The extra constant of motion of the two-centre problem: limits and scaling

Operator and separation

One nonrelativistic electron moves around fixed point charges Za at z = −R/2 and Zb at z = +R/2. In atomic units, without the nuclear repulsion,

H = p²/2 − Za/ra − Zb/rb.

Let La, Lb and L be the angular momenta about a, b and the midpoint, and measure both polar angles θa and θb from the +z direction. Since La and Lb equal L ± (R/2) ẑ × p, the operator

Ω = (La·Lb + Lb·La)/2 + R(Za cos θa − Zb cos θb)

can also be written

Ω = L² − (R²/4)(px² + py²) + R(Za cos θa − Zb cos θb).  (1)

Being axially symmetric, Ω commutes with Lz, whose eigenvalue is m. Put ξ = (ra + rb)/R, η = (ra − rb)/R, u = ξ² − 1, v = 1 − η², h = R²H/2 and

Kξ = ∂ξ u ∂ξ − m²/u + R(Za + Zb)ξ,
Kη = −∂η v ∂η + m²/v + R(Za − Zb)η.

In these coordinates

(u + v)h = Kη − Kξ,  Ω = Kξ + uh = Kη − vh.

Commuting the first relation with Kξ and with u gives (u + v)[Kξ, h] = −[Kξ, u]h and (u + v)[u, h] = [Kξ, u]. Hence [Ω, h] = [Kξ, h] + [u, h]h = 0, and Ω is conserved. For a bound state X(ξ)Y(η)exp(imφ) of energy E, with c² = −R²E/2, the eigenvalue λ of Ω is the separation constant:

(Kξ − c²u)X = λX,  (Kη + c²v)Y = λY.  (2)

Dimensional analysis

The units of length, energy and Ω are the bohr, the hartree and ħ². Measuring lengths in 1/Za leaves two parameters,

q = Zb/Za,  s = ZaR,

which determine E/Za² and λ for a state labelled by m and the node numbers of X and Y. Exchanging the nuclei gives λ(q, s) = λ(1/q, qs), so large q follows from small q.

Small separation

As R → 0 the state becomes a united-atom orbital (N, l, m), and c² ≈ (Za + Zb)²R²/(4N²). The η equation tends to the associated Legendre equation. The squared matrix element of η between l − 1 and l is g(l) = (l² − m²)/(4l² − 1). Treating c²v to first order and R(Za − Zb)η to second order gives

λ = l(l + 1) + R²(Za + Zb)²[1 − g(l) − g(l + 1)]/(4N²)
    + (R²/2)(Za − Zb)²[g(l)/l − g(l + 1)/(l + 1)] + o(R²),  (3)

with g(l)/l omitted for l = 0. For the ground state, λ ≈ (2/3)qs².

Large separation

Introduce the Runge–Lenz vector of centre a, A = (p × La − La × p)/2 − Za r̂a. Substituting Lb = La − R ẑ × p gives, at any R,

Ω = La² − RAz − RZb cos θb.  (4)

Take a state localised on a in shell n, and expand in 1/R, omitting tunnelling. With za = z + R/2, the distant charge contributes −Zb/R − Zb za/R² + O(R⁻³). Within the shell, Pauli's relation za = −3n²Az/(2Za²) holds, so the field selects the parabolic states. These have Az = −Za k/n, where k = n₁ − n₂, n = n₁ + n₂ + |m| + 1, and n₁, n₂ count nodes in ra + za and ra − za. Therefore

E = −Za²/(2n²) − Zb/R − 3nkZb/(2ZaR²) + O(R⁻³).  (5)

Within the shell, La and nA/Za are the sum and difference of two commuting angular momenta with j = (n − 1)/2 and projections (m ∓ k)/2. Thus ⟨La²⟩ = 2j(j + 1) + (m² − k²)/2. Near a, cos θb = −1 + O(R⁻²). The quadrupole term mixes parabolic states with amplitudes of order 1/R, changing ⟨La²⟩ in first order and ⟨Az⟩ in second. These effects each add O(1/R) to (4), leaving

λ = R(Zb + Za k/n) + (n² − 1 + m² − k²)/2 + O(1/R).  (6)

So λ/R tends to Zb − Az: minus the Runge–Lenz component, offset by the distant charge.

Small and large charge ratio

At q = 0, (4) reduces to La² − RAz. In the basis 2s, 2p₀ this has diagonal elements 0 and 2 and off-diagonal elements of magnitude s/2, so

λ = 1 ± √(1 + s²/4).  (7)

An expectation value is stationary at an eigenstate, so the first-order correction in q is −RZb⟨cos θb⟩. The average of −cos θb over a sphere of radius r about a is 1 − r²/(3R²) for r < R and 2R/(3r) for r > R. Integration over the 1s density gives, for the ground state,

λ = qf(s) + O(q²),  f(s) = s − 1/s + (1 + s)² exp(−2s)/s.  (8)

For large q at fixed ZbR, exchange gives λ ≈ f(ZbR)/q.

Crossovers

For q < 1 the ground-state asymptotes (2/3)qs² and qs cross at s = 3/2. In (7) the 2s–2p₀ mixing angle χ obeys tan 2χ = s/2, so spherical states turn into parabolic ones around s = 2.

Compared with the ground-state asymptotes (2/3)s² and s on logarithmic axes, the small-q result λ/q = f(s) of (8) lies below both and bends smoothly from the quadratic law to the linear one. Its relative departure from the nearer asymptote is greatest at their crossing, s = 3/2, where it falls 31% short.

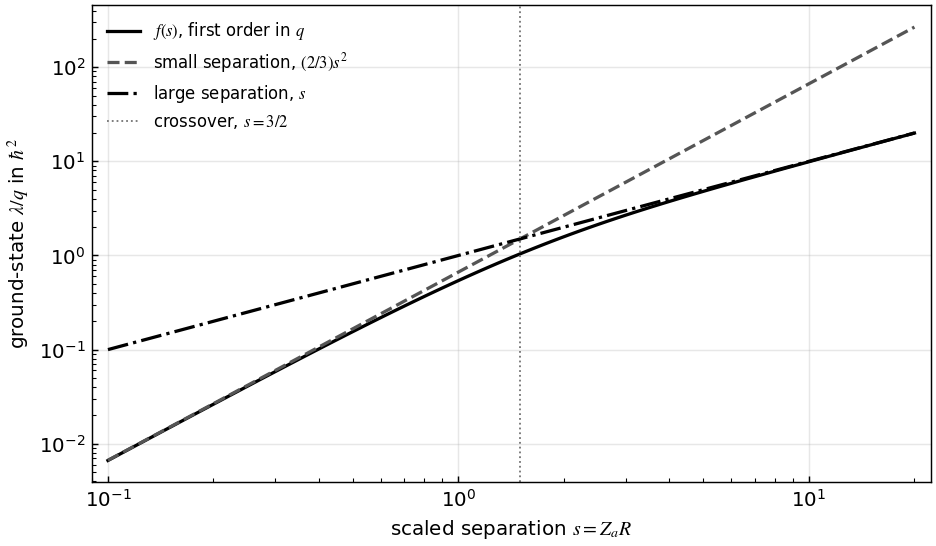

The expansions (5) and (6) presuppose that R is large against the shell's outermost classical turning radius 2n²/Za, and that the field Zb/R² of b is weak against the field of a at that radius: s ≫ 2n² and s ≫ 2n²√q. Under both conditions, (5) gives the m = 0 Stark manifold the first-order width 3n(n − 1)Zb/(ZaR²). The ratio of this width to the unperturbed gap between shells n and n + 1 is (s₁/s)², with the scale s₁ defined by

s₁² = 6qn³(n − 1)(n + 1)²/(2n + 1).

Numbers for BeH⁴⁺

Here Za = 4, Zb = 1 and q = 0.25. The ground-state crossover lies at 0.375 bohr. For n = 2, the small-q mixing crossover lies at 0.50 bohr, the Stark scale s₁/Za at 1.16 bohr and the turning radius at 2.00 bohr.

Take R = 10 bohr (5.29 Å), or s = 40, beyond all these scales. Equations (2) are solved numerically by expanding X in Laguerre functions and Y in Legendre polynomials and adjusting c until the two values of λ agree. For m = 0 states on beryllium, with E in hartree and λ in ħ²:

n | k | E, (5) | E, numerical | λ, first term of (6) | λ, (6) | λ, numerical
1 | 0 | -8.1000 | -8.1000 | 10.000 | 10.000 | 9.994
2 | +1 | -2.1075 | -2.1079 | 30.000 | 31.000 | 30.954
2 | −1 | -2.0925 | -2.0929 | -10.000 | -9.000 | -9.080

The largest difference between (6) and the numerical λ is 0.080. For the ground state the constant in (6) vanishes, and the leading correction is the term −q/s of (8); that formula gives λ = 9.994.